APPENDIX. DIMERISATION CORRECTION TO THE PRESSURE ORDER AND ACTIVATION ENERGY OF LIGAND EXCHANGE

A1. Statement and conventions

Dimethylaluminium chloride enters the model as a monomer M = Al(CH₃)₂Cl and a dimer M₂ = Al₂(CH₃)₄Cl₂. Both are ideal gases in mutual equilibrium above a ZrF₄ surface, and gas and surface share the temperature T. The monomer exchanges a ligand with the surface,

Zr–F + Al–Cl → Zr–Cl + Al–F,

and the dimer is inert. These are premises of the model.

Let p₁ and p₂ be the partial pressures of M and M₂, and P = p₁ + p₂ the total precursor pressure. A carrier gas, if present, is not counted in P. The exchange rate per fluorinated site is

r = κ(T) p₁. (1)

The dissociation M₂ ⇌ 2M has the equilibrium constant

K(T) = p₁²/p₂, (2)

which is here a pressure. Energies are per particle and k is Boltzmann's constant; molar energies follow with R in place of k. Four quantities need definitions:

E = kT² d ln κ/dT, the barrier at fixed monomer pressure;
D = kT² d ln K/dT, the dissociation enthalpy per dimer;
n = (∂ ln r/∂ ln P) at fixed T, the pressure order;
E_app = kT² (∂ ln r/∂T) at fixed P, the apparent activation energy.

The result to be shown is that, in the dimer-rich limit P/K → ∞,

n → 1/2 and E_app → E + D/2. (3)

The enthalpy D belongs to the release of two monomers. One monomer therefore costs D/2.

A2. The smallest model

Three ingredients suffice: one monomer level, one dimer level and one surface site.

The monomer is a structureless particle of mass m with a single internal level at energy zero. The dimer is a structureless particle of mass 2m with a single, nondegenerate internal level at energy −ε, where ε > 0. With the thermal wavelength λ = h/√(2πmkT) of the monomer, that of the dimer is λ/√2. The chemical potentials of the two ideal gases are

μ₁ = kT ln(p₁λ³/kT),
μ₂ = −ε + kT ln(p₂λ³/(2^(3/2) kT)).

Equilibrium requires 2μ₁ = μ₂. Exponentiating this condition and solving for p₁²/p₂ gives

K = kT/(2^(3/2) λ³) · exp(−ε/kT). (4)

Since λ varies as T^(−1/2), K varies as T^(5/2) exp(−ε/kT). Hence

D = ε + (5/2)kT. (5)

The enthalpies confirm this. Two free monomers carry 2 · (5/2)kT, and one dimer carries (5/2)kT − ε. Their difference is equation (5).

The surface site has area a. A monomer that strikes this area reacts if the kinetic energy of its motion along the surface normal exceeds E₀; otherwise it rebounds. The number density of monomers is p₁/kT, and the normal velocity v has the Maxwell distribution. With v₀ = √(2E₀/m), the rate is

r = a (p₁/kT) √(m/2πkT) ∫ v exp(−mv²/2kT) dv, with v from v₀ to ∞.

The integral equals (kT/m) exp(−E₀/kT), so that

r = κp₁, κ = a exp(−E₀/kT)/√(2πmkT). (6)

The rate is linear in p₁, as equation (1) demands. Its barrier is

E = E₀ − kT/2. (7)

The term −kT/2 comes from the collision flux, which at fixed pressure falls as T^(−1/2).

A3. Solution in closed form

Inserting p₂ = p₁²/K into P = p₁ + p₂ gives the quadratic equation

p₁² + Kp₁ − KP = 0.

Its positive root is

p₁ = (K/2)(s − 1), s = √(1 + 4P/K). (8)

The number s measures how far the gas is dimerised, because the ratio of dimers to monomers is

u = p₂/p₁ = p₁/K = (s − 1)/2. (9)

A gas of monomers has s = 1, and the dimer-rich limit is s → ∞.

For the order, κ is constant at fixed T, so n = ∂ ln p₁/∂ ln P. From P = p₁ + p₁²/K follows ∂P/∂p₁ = 1 + 2u, while P/p₁ = 1 + u. Therefore

n = (1 + u)/(1 + 2u) = (1/2)(1 + 1/s). (10)

For the activation energy, P is fixed and K changes. Differentiating p₁ + p₁²/K = P gives

(1 + 2u) d ln p₁ = u d ln K,

and hence

∂ ln p₁/∂ ln K = u/(1 + 2u) = 1 − n.

Multiplying the temperature derivative of ln r = ln κ + ln p₁ by kT² yields

E_app = E + (1 − n)D = E + (D/2)(1 − 1/s). (11)

Equation (11) ties the two corrections together at every degree of dimerisation. The order falls from 1 to 1/2 as s runs from 1 to infinity, and the added energy grows from 0 to D/2. The limits are those of equation (3).

In the variables of the model, equations (5) and (7) turn the dimer-rich limit into

E_app → E₀ + ε/2 + (3/4)kT. (12)

The thermal term is the sum of −kT/2 from the flux and (5/4)kT from half the dissociation enthalpy. Identifying the limit with E₀ + ε/2 would thus confuse level energies with the temperature derivatives that define E and D.

A4. Numbers

The monomer mass is 92.5 amu. The gas has T = 500 K and P = 10 Pa. The model parameters are assumed: a dimer binding energy ε = 1.3 eV, a reaction threshold E₀ = 0.4 eV and a site area a = 0.1 nm². The energies and rates below are therefore those of the model.

Equation (4) gives K = 0.360 Pa, and equation (8) gives s = 10.6. The monomer pressure is 1.72 Pa and the dimer pressure 8.28 Pa. The remaining quantities are

D = 1.408 eV,
E = 0.3785 eV,
n = 0.547,
E_app = 1.016 eV.

The dimer-rich limit at the same temperature is E + D/2 = 1.082 eV. The difference between this limit and E_app is D/(2s) = 0.0664 eV.

The following table keeps T fixed and varies the total pressure.

P (Pa) | p₁ (Pa) | p₂/p₁ | n | E_app (eV)
0.01 | 0.00974 | 0.0271 | 0.974 | 0.4146
1 | 0.446 | 1.24 | 0.644 | 0.8802
10 | 1.72 | 4.80 | 0.547 | 1.016
100 | 5.82 | 16.2 | 0.515 | 1.061
1000 | 18.8 | 52.2 | 0.505 | 1.076

Down the table the order decreases towards 1/2 and the apparent energy rises towards E + D/2. In each row E_app + nD has the same value, E + D = 1.786 eV, as equation (11) requires.

The apparent activation energy E_app is plotted against the total pressure P at fixed T = 500 K, with ε = 1.3 eV and E₀ = 0.4 eV. It leaves the monomer barrier E at low pressure and levels off towards the dimer-rich limit E + D/2 at high pressure, with a crossover that spans several decades of P.

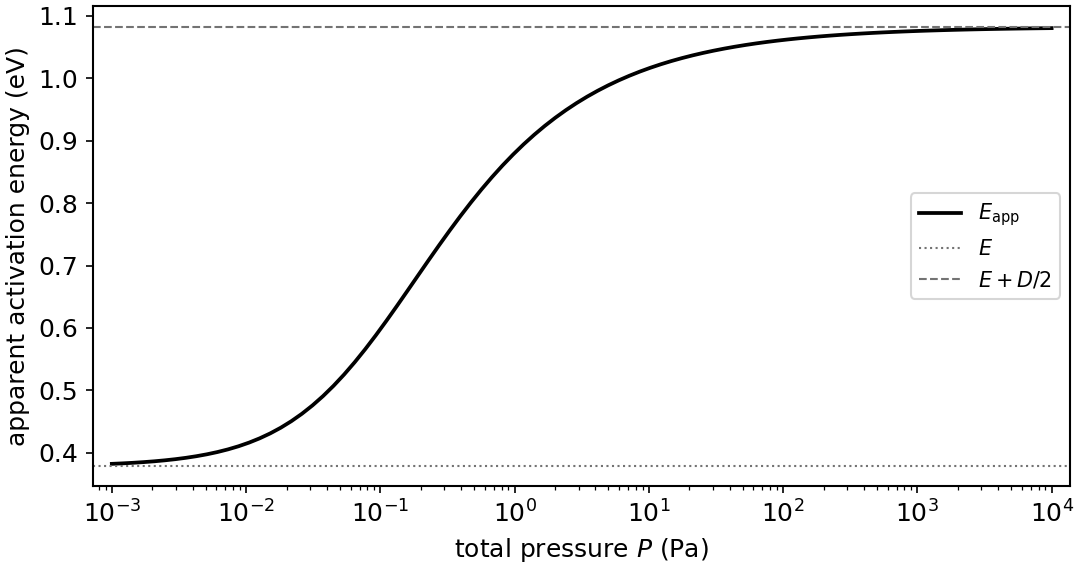

The approach to the limit can be turned into a pressure criterion. By equation (10), n exceeds 1/2 by 1/(2s). An excess of at most δ therefore needs s ≥ 1/(2δ), or

P ≥ (K/4)[1/(4δ²) − 1], for 0 < δ < 1/2. (13)

For δ = 0.01 the model needs P ≥ 225 Pa at 500 K.

A5. Exposure time and dose

Let each fluorinated site react independently with the rate r, and let the gas composition stay fixed during the exposure. The fluorinated fraction then decays as exp(−rt), and half of the sites have exchanged after

t_half = ln 2/(κp₁). (14)

At 10 Pa the model gives r = 0.196 s⁻¹ and t_half = 3.53 s. At 100 Pa the time is 1.05 s. The pressure has risen by the factor 10, and the time has fallen by the factor 3.37.

The exposure, defined as the product of total pressure and time, is

P t_half = (ln 2/κ)(P/p₁) = (ln 2/κ)(1 + u). (15)

It grows with pressure, since u does. In the dimer-rich limit it grows as √P. Two doses with equal Pt thus convert different fractions of the surface: the dose at lower pressure and longer time converts more, because a larger share of its gas is monomer.

A6. Reading a barrier from two temperatures

Consider the rates of the model at 490 K and 510 K, both at P = 10 Pa. Equations (4), (6) and (8) give r = 0.121 s⁻¹ and 0.310 s⁻¹. The slope of the line through these two points in a plot of ln r against 1/T corresponds to

E_slope = k ln(r₂/r₁)/(1/T₁ − 1/T₂) = 1.015 eV,

where the indices here number the temperatures. Because −k ∂ ln r/∂(1/T) = E_app, this slope is the mean of E_app over the interval of 1/T.

The barrier of the surface step follows by subtracting the dimer term. With n and D taken at 500 K,

E_slope − (1 − n)D = 0.3777 eV,

to be compared with E = 0.3785 eV from equation (7). Subtracting the limiting correction D/2 instead gives 0.3113 eV. At a single temperature, the limiting correction applied to E_app returns E − D/(2s), which lies below E for every finite s. The measured order supplies the missing information: (1 − n)D is the correction at the actual degree of dimerisation.

The same formula describes the curvature that dimerisation adds to the Arrhenius plot. Since D > 0, K rises with temperature, so s falls at fixed P and n rises towards 1. The weight 1 − n of the dimer term decreases on heating. It is halfway between its limits, at 1/4, when s = 2, which means P/K = 3/4. For P = 10 Pa the model reaches this point at 562 K. There n = 3/4 and E_app = E + D/4, with E and D taken at that temperature.

A7. Why the total pressure must be fixed

An activation energy depends on what is held constant. Suppose that the gas fills a closed volume, uniformly at temperature T, and that the number of monomer units per volume, ρ, is fixed. Each dimer contains two units, so

p₁ + 2p₁²/K = ρkT. (16)

Differentiation with respect to ln T, with d ln K/d ln T = D/kT, gives

(1 + 4u) d ln p₁/d ln T = 2uD/kT + 1 + 2u.

The apparent activation energy at fixed ρ is therefore

E_ρ = E + [2uD + (1 + 2u)kT]/(1 + 4u). (17)

For u → ∞ this becomes E + D/2 + kT/2. The additional kT/2 arises because the dimer pressure at fixed content grows in proportion to T, and the monomer pressure follows its square root.

For the gas that has P = 10 Pa at 500 K, equation (17) gives E_ρ = 1.070 eV, against E_app = 1.016 eV at fixed pressure. The two numbers describe the same gas, surface and temperature. They differ through the path along which the temperature derivative is taken.

A8. Why the dimer must be inert

Let the dimer react as well, with a rate κ₂p₂ per site, where κ₂ > 0 depends on temperature alone. The total rate is κp₁ + κ₂p₂. Denote the monomer share of this rate by

f = κp₁/(κp₁ + κ₂p₂) = 1/(1 + κ₂u/κ).

At fixed temperature p₂ is proportional to p₁². The dimer channel therefore has the order 2n, and the total order is

n_total = fn + (1 − f)2n = (2 − f)n. (18)

In the limit P/K → ∞ at fixed temperature, u grows without bound and f tends to zero. Then n_total → 2 · 1/2 = 1. A dimer channel with any fixed κ₂ > 0 thus restores first order in this limit. The half order of equation (3) rests on the premise κ₂ = 0. At finite pressure it also requires that κ₂u/κ be small compared with 1, so that f is close to 1.

A9. Comparison with the general statement

The model fixes particular functions K(T) and κ(T), but the derivation of equations (8) to (11) does not use their form. It uses four premises: ideal gases, dimer equilibrium at the surface temperature, a rate linear in the monomer pressure, and an inert dimer. Rotations, vibrations and further levels of M and M₂ would change K, and a different surface step would change κ. As long as the four premises hold, these changes enter through the values of K, D and E alone, and equation (11) keeps its form.

The limit also has a direct thermodynamic reading. When nearly all precursor is dimer, p₂ → P and equation (2) gives

p₁ → √(KP), r → κ√K √P. (19)

The square root of P is the half order. The square root of K contributes half of its temperature derivative, which is D/2, and κ contributes E. In the model, κ√K is proportional to T^(3/4) exp[−(E₀ + ε/2)/kT], and its temperature derivative reproduces equation (12) term by term. The three-ingredient model and the general statement therefore agree in the limit, and equation (11) extends the agreement to every ratio of dimers to monomers.